Dear colleague,

One complex reflection amplitude and one complex transmission amplitude, taken at a single wavelength, fix the effective impedance of a passive slab, the imaginary part of its index, and the real part up to multiples of λ/d. The six problems below derive this and then apply it to an Ag/MgF2 fishnet at 1.5 µm.

CONVENTIONS

Fields vary as e^(−iωt). Readings recorded for e^(+iωt) must first be complex conjugated. Light of vacuum wavelength λ falls normally on a slab 0 ≤ s ≤ d with vacuum on both sides, and k₀ = 2π/λ. E is the electric field and h = Z₀H the magnetic field times the vacuum impedance, so a vacuum wave travelling towards +s has h = E and one travelling towards −s has h = −E. The amplitude r is the reflected field at s = 0 divided by the incident field at s = 0. The amplitude t is the transmitted field at s = d divided by the incident field at s = 0. The effective slab is linear, homogeneous and isotropic, with relative permittivity ε and permeability μ, both nonzero.

PROBLEM 1. Express the fields at the front face through those at the back face.

Solution. Maxwell's equations for a plane wave along s read

  dE/ds = i k₀ μ h,  dh/ds = i k₀ ε E.

They are solved by e^(±i n k₀ s) with n² = εμ. The upper sign has h = E/z and the lower sign h = −E/z, where z = μ/n. Therefore

  μ = n z,  ε = n/z.

Changing the sign of n also changes the sign of z and leaves ε and μ as they were, so (n, z) and (−n, −z) describe the same slab.

Let φ = n k₀ d. At the back face the two waves have the electric amplitudes [E(d) ± z h(d)]/2. Going back to the front face multiplies them by e^(∓iφ). Adding the waves gives

  E(0) = E(d) cos φ − i z h(d) sin φ,
  h(0) = h(d) cos φ − (i/z) E(d) sin φ.

PROBLEM 2. Find r and t for light incident on the front face.

Solution. For unit incident amplitude, continuity of E and h gives E(0) = 1 + r and h(0) = 1 − r at the front, and E(d) = h(d) = t at the back. Problem 1 then yields

  1 + r = t (cos φ − i z sin φ),
  1 − r = t (cos φ − (i/z) sin φ).

Half the sum and half the difference of these lines are the Airy formulas of the slab:

  t = 1 / [cos φ − (i/2)(z + 1/z) sin φ],
  r = −(i/2)(z − 1/z) t sin φ.

PROBLEM 3. Invert these formulas for cos φ and z, with t ≠ 0 and (1 − r)² ≠ t².

Solution. Multiply the two lines for 1 + r and 1 − r:

  1 − r² = t² [cos² φ − sin² φ − i (z + 1/z) sin φ cos φ].

Their sum says that −i t (z + 1/z) sin φ = 2 − 2t cos φ. Inserting this gives

  1 − r² = t² (2 cos² φ − 1) + 2t cos φ − 2t² cos² φ = 2t cos φ − t²,

and hence

  cos(n k₀ d) = (1 − r² + t²) / (2t).

For z, follow the forward and the backward wave separately, with X = e^(iφ). The forward wave has twice its amplitude equal to (1 + r) + z(1 − r) at the front and to t(1 + z) at the back. The backward wave has (1 + r) − z(1 − r) at the front and t(1 − z) at the back. Propagation through the slab therefore requires

  X [(1 + r) + z(1 − r)] = t(1 + z),
  (1/X) [(1 + r) − z(1 − r)] = t(1 − z).

In the product X drops out: (1 + r)² − z²(1 − r)² = t²(1 − z²). Solving for z gives

  z = ± √{ [(1 + r)² − t²] / [(1 − r)² − t²] }.

PROBLEM 4. The cosine leaves the sign of φ open and the root leaves the sign of z open. Show that passivity settles both, and find n.

Solution. The first of the two propagation conditions gives X once z is chosen:

  X = t(1 + z) / [(1 + r) + z(1 − r)].

Replacing z by −z turns this into 1/X, by the second condition. There is thus one sign to choose, not two.

Now illuminate the slab from both sides so that the front face carries E = 1 and h = 1/z. The back face then carries E = X and h = X/z. The energy flux towards +s is proportional to Re(E h*), so the power absorbed is proportional to

  (1 − |X|²) Re(1/z) = (1 − |X|²) Re z / |z|².

A passive slab cannot make this negative. If Re z ≠ 0 and |X| ≠ 1, the choice Re z > 0 therefore implies |X| < 1. Since |X| = e^(−k₀ d Im n), it also implies Im n > 0.

This argument uses the fields at the two faces and nothing from the interior. It holds for any passive linear sample that has the same r and the same t from both sides and does not mix polarizations.

Taking the logarithm of X = e^(i n k₀ d) gives

  Im n = −ln|X| / (k₀ d),
  Re n = (arg X + 2πm) / (k₀ d),  m = 0, ±1, ±2, …,

with −π < arg X ≤ π. Neighbouring branches differ by 2π/(k₀ d) = λ/d. One pair (r, t) cannot tell them apart, because r and t depend on n through X alone.

PROBLEM 5. Suppose you also require the effective medium itself to be passive at every point. Which branches m survive?

Solution. By the equations of Problem 1, the flux Re(E h*) falls along s at the rate k₀ (Im ε |E|² + Im μ |h|²). In a standing wave either field can vanish at a given point, so local passivity requires Im ε ≥ 0 and Im μ ≥ 0.

Let ε₀ and μ₀ belong to m = 0, and let L = λ/d. Branch m has n = n₀ + mL with the same z, so

  Im ε = Im ε₀ − m L Im z / |z|²,
  Im μ = Im μ₀ + m L Im z.

The two shifts have opposite signs. For Im z < 0 the conditions become

  −|z|² Im ε₀ / (L |Im z|) ≤ m ≤ Im μ₀ / (L |Im z|).

For Im z > 0 they become −Im μ₀/(L Im z) ≤ m ≤ |z|² Im ε₀/(L Im z). The interval is finite in both cases. If it contains no integer, no locally passive homogeneous slab reproduces the readings.

PROBLEM 6. Apply the retrieval to a free-standing fishnet at λ = 1500 nm. The sample is a model: two silver films of assumed thickness 45 nm enclose an MgF2 film of assumed thickness 30 nm, and straight square holes pierce all three on an aligned square lattice of assumed period 600 nm. The assumed readings are

  reflectance R = 0.07,
  transmittance T = 0.65,
  phase of r at the front face: −125°,
  phase of the transmitted beam relative to the beam with the sample removed: −67°.

Find z, n, ε and μ.

Solution.

(a) Premises. The period is smaller than λ, so every diffracted order has an in-plane wave vector of at least 2π/period > k₀ and is evanescent in vacuum. The far field then consists of the specular beams. The sample is its own mirror image about the middle plane of the MgF2, so r and t are the same from both sides. With E along a lattice axis, the mirror plane containing E and the surface normal forbids polarization mixing. The effective thickness is taken as the full stack, d = 120 nm.

(b) Amplitudes. With the sample removed, the wave at s = d has the phase k₀d, which is 28.8° here. This must be added to the transmission reading, so arg t = −38.2°. With |r| = √R and |t| = √T,

  Re r = −0.152,  Im r = −0.217,
  Re t = 0.634,  Im t = −0.499.

(c) Impedance. The root with positive real part is

  Re z = 0.597,  Im z = −0.0954.

(d) Index. Problem 4 gives |X| = 0.822 and arg X = −0.600 rad. The modulus is below 1, as passivity demands. The branches are spaced by λ/d = 12.5, and Im n = 0.390 on all of them. The three nearest to zero are

  m = −1: Re n = −13.7, Im ε = −2.94, Im μ = 1.54
  m = 0: Re n = −1.19, Im ε = 0.325, Im μ = 0.346
  m = +1: Re n = 11.3, Im ε = 3.59, Im μ = −0.846

(e) Branch. Im z is negative, so the first interval of Problem 5 applies. It reads −0.0994 ≤ m ≤ 0.290 and contains the single integer m = 0. Under the requirement of local passivity the retrieved parameters are therefore

  n: real part −1.19, imaginary part 0.390
  z: real part 0.597, imaginary part −0.0954
  ε: real part −2.05, imaginary part 0.325
  μ: real part −0.675, imaginary part 0.346

Of the three branches shown, only m = 0 has both Im ε and Im μ above zero: Im ε is negative at m = −1, and Im μ is negative at m = +1. The markers give the two imaginary parts on these branches for the assumed readings, with λ = 1500 nm and d = 120 nm held fixed. The lines continue m between the integers only to show where each imaginary part changes sign.

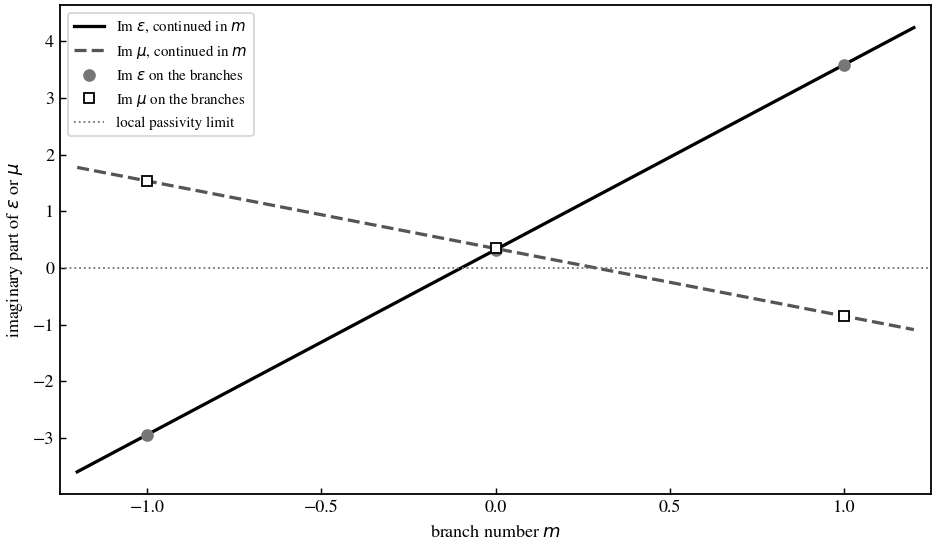

(f) Check. Putting n and z back into the Airy formulas of Problem 2 returns a reflectance of 0.0700 and a transmittance of 0.650, together with both phases. The remaining fraction 0.280 of the incident power is absorbed.

In this model ε and μ both have negative real parts, and so does n. Because Re z and Im n are positive, the forward wave of the effective slab carries energy towards +s and decays in that direction, while its phase fronts move towards −s.

Yours,
M.